\section*{Solution key: composition drift in a batch-made resist copolymer}

\textbf{Problem.} Acetoxystyrene (monomer 1) and tert-butyl acrylate (monomer 2) are copolymerized in a well-mixed batch. Find how the feed fraction $f_1=1-f_2$ drifts with molar conversion $X$, its limits and its crossovers. Subscript 0 marks the start; $v=1-X$.

\textbf{(a) Dimensional analysis.} Premises: terminal model, irreversible propagation, long chains, and balanced cross-propagation, $k_{12}P_1n_2=k_{21}P_2n_1$, where $n_i$ are monomer amounts and $P_i$ radical concentrations. Eliminating $P_2/P_1$ leaves the ratios $r_1=k_{11}/k_{12}$ and $r_2=k_{22}/k_{21}$, and the instantaneous copolymer fraction
\begin{equation}
F_1=\frac{r_1f_1^2+f_1f_2}{D},\qquad D=r_1f_1^2+2f_1f_2+r_2f_2^2 .
\end{equation}
Hence $f_1$ is a function of $X,f_{10},r_1,r_2$ alone: batch size and a common factor in all $k_{ij}$ cancel.

\textbf{(b) Drift law.} The balance $d(vf_1)=F_1\,dv$ gives $df_1/d\ln v=G$, with
\begin{equation}
G=F_1-f_1=\frac{s f_1f_2(d-f_1)}{D},\quad s=2-r_1-r_2,\quad d=\frac{1-r_2}{s}.
\end{equation}
Partial fractions give
\begin{equation}
\frac1G=\frac{a}{f_1}-\frac{b}{f_2}+\frac{g}{d-f_1},
\end{equation}
where $a=\frac{r_2}{1-r_2}$, $b=\frac{r_1}{1-r_1}$, $g=\frac{1-r_1r_2}{(1-r_1)(1-r_2)}$. Integration yields
\begin{equation}
v=\left(\frac{f_1}{f_{10}}\right)^a\left(\frac{f_2}{f_{20}}\right)^b\left(\frac{f_{10}-d}{f_1-d}\right)^g .
\end{equation}
Conditions: $r_1,r_2>0$, $r_1\ne1$, $r_2\ne1$, $r_1+r_2\ne2$, $0<f_{10}<1$, $f_{10}\ne d$. The law is unchanged by the swap $1\leftrightarrow2$, $a\leftrightarrow b$, $d\leftrightarrow1-d$.

\textbf{(c) Conversion.} \emph{Small $X$.} Expanding in $-\ln v=X+X^2/2+\dots$, with $G_0$ and $G_0'=dG/df_1$ taken at $f_{10}$,
\begin{equation}
f_1=f_{10}-G_0X-\tfrac12G_0(1-G_0')X^2+\dots
\end{equation}
The two drift terms are equal in size at $X_q=2/|1-G_0'|$. The cumulative copolymer fraction is
\begin{equation}
\bar F_1=\frac{f_{10}-vf_1}{X}=f_{10}+G_0-\tfrac12G_0(1+G_0')X+\dots
\end{equation}
\emph{$X\to1$.} Let $r_2<1$ and either $r_1>1$ or $f_{10}<d$. Then $G>0$ and $f_1\to0$. Expanding the last two factors of the drift law gives
\begin{equation}
f_1= y\left(1-\frac{\kappa y}{a}+\dots\right),\quad y=f_{10}\left(\frac{v}{v_*}\right)^{1/a},
\end{equation}
with $\kappa=g/d-b$ and $v_*=f_{20}^{-b}(1-f_{10}/d)^g$. The leading late law meets the initial feed at $X_*=1-v_*$, which defines the crossover.

\textbf{(d) Feed.} \emph{Small $f_{10}$ and $f_1$.} Here $\ln v=a\ln(f_1/f_{10})+\kappa(f_1-f_{10})+\dots$, so
\begin{equation}
f_1=f_{10}v^{1/a}\left[1+\frac{\kappa f_{10}}{a}\left(1-v^{1/a}\right)+\dots\right].
\end{equation}
The crossover is $f_{10}=|a/\kappa|$. The swap gives $f_{10}\to1$, with crossover $f_{20}=|b/\kappa'|$, $\kappa'=g/(1-d)-a$.

\emph{Near the azeotrope} ($0<d<1$). With $\delta=f_1-d$ and $\lambda=a/d-b/(1-d)$,
\begin{equation}
\delta=\delta_0v^{-1/g}\left[1+\frac{\lambda\delta_0}{g}\left(v^{-1/g}-1\right)+\dots\right].
\end{equation}
The crossover is $|f_1-f_{10}|=|g/\lambda|$.

\textbf{(e) Reactivity ratios.} With $u=f_1/f_2$,
\begin{equation}
\frac{F_1}{F_2}=\frac{u(1+r_1u)}{u+r_2}.
\end{equation}
The crossovers are therefore $r_1=1/u$ and $r_2=u$.

\emph{Small $r_1$.} Differentiating $\ln v$ at fixed $f_1$ gives $\ln v=\ln v_0+r_1K+\dots$, where $v_0$ is the drift law at $r_1=0$, $d_0=(1-r_2)/(2-r_2)$ and
\begin{equation}
K=\ln\frac{f_2(f_{10}-d_0)}{f_{20}(f_1-d_0)}+\frac{1}{(2-r_2)^2}\left[\frac1{f_1-d_0}-\frac1{f_{10}-d_0}\right].
\end{equation}
\emph{Large $r_1$.} To leading order $F_1=1$, so $vf_2=f_{20}$. Inserting this in $F_2\simeq(f_1f_2+r_2f_2^2)/(r_1f_1^2)$ and integrating $d(vf_2)=F_2\,dv$ gives, for $v>f_{20}$,
\begin{equation}
vf_2=f_{20}-\frac{f_{20}}{r_1}\left[\ln\frac{f_{10}}{v-f_{20}}+r_2f_{20}\left(\frac1{v-f_{20}}-\frac1{f_{10}}\right)\right]+\dots
\end{equation}
The correction diverges at $X=f_{10}$, where monomer 1 runs out in leading order. The swap supplies both limits of $r_2$.

\textbf{(f) Numbers.} Take $f_{10}=$ 0.6 and assumed ratios $r_1=$ 0.8, $r_2=$ 0.3; the results belong to this model. Then $d=$ 0.778, above $f_{10}$, so $f_1$ falls.

The feed fraction $f_1$ falls slowly over most of the batch and steeply near its end; the instantaneous copolymer fraction $F_1$ falls with it, while the cumulative fraction $\bar F_1$ changes little. The three fractions are plotted against the conversion $X$, with $f_{10}=$ 0.6, $r_1=$ 0.8 and $r_2=$ 0.3 held fixed.

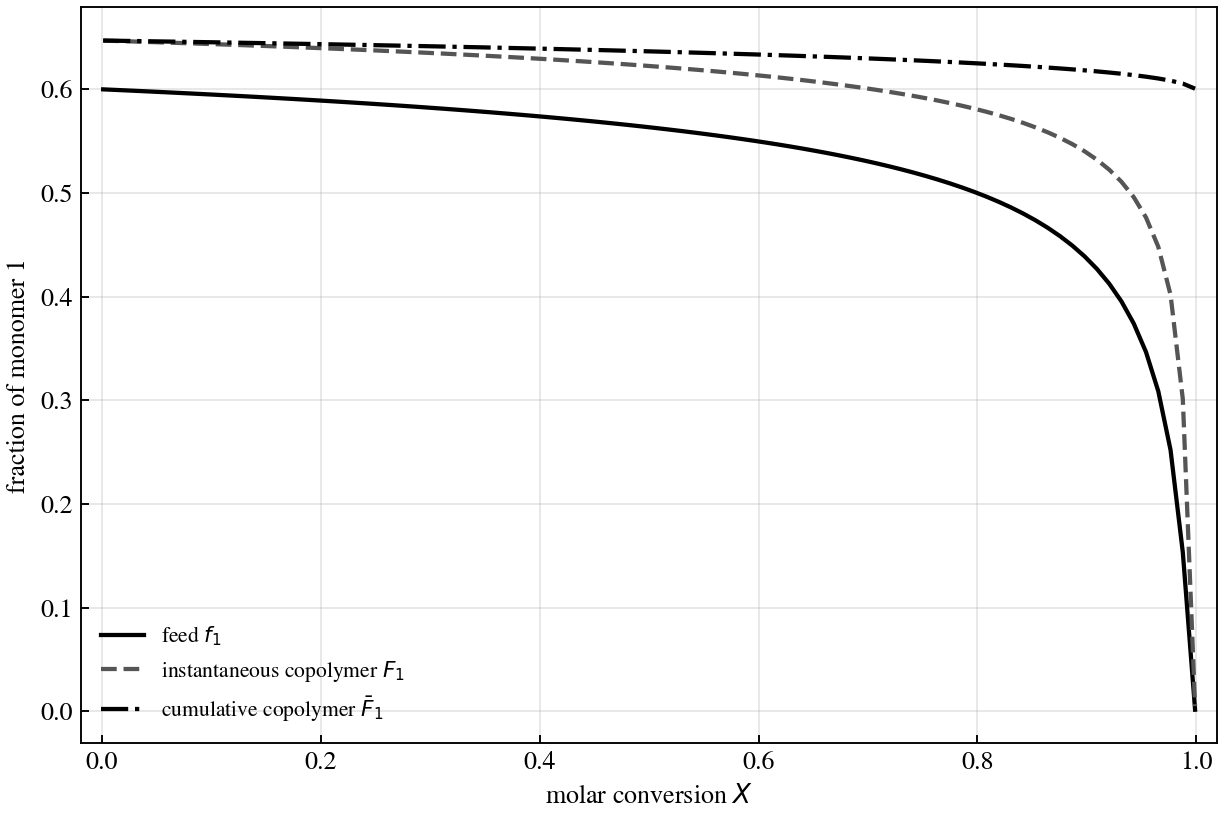

\begin{center}
\begin{tabular}{cccc}
$X$ & $f_1$ & $F_1$ & $\bar F_1$\\ \hline
0.1 & 0.595 & 0.644 & 0.645\\
0.5 & 0.563 & 0.622 & 0.637\\
0.9 & 0.437 & 0.539 & 0.618\\
0.99 & 0.125 & 0.264 & 0.605
\end{tabular}
\end{center}

\begin{itemize}
\item Conversion: $X_q=$ 1.51 exceeds 1, so the quadratic drift term stays below the linear one throughout the batch. The late crossover is $X_*=$ 0.987.
\item Feed: the dilute crossovers are $f_{10}=$ 0.144 and $f_{20}=$ 0.167; the actual feed lies above both. The azeotropic crossover is a drift of 0.311.
\item Reactivity: at the initial feed the crossovers are $r_1=$ 0.667 and $r_2=$ 1.50. The assumed $r_1$ lies above its crossover, $r_2$ below.
\end{itemize}

Between the last two rows $f_1$ falls further than in the whole batch before them. In this model, stopping at $X=$ 0.9 therefore avoids more than half of the feed drift accumulated by $X=$ 0.99.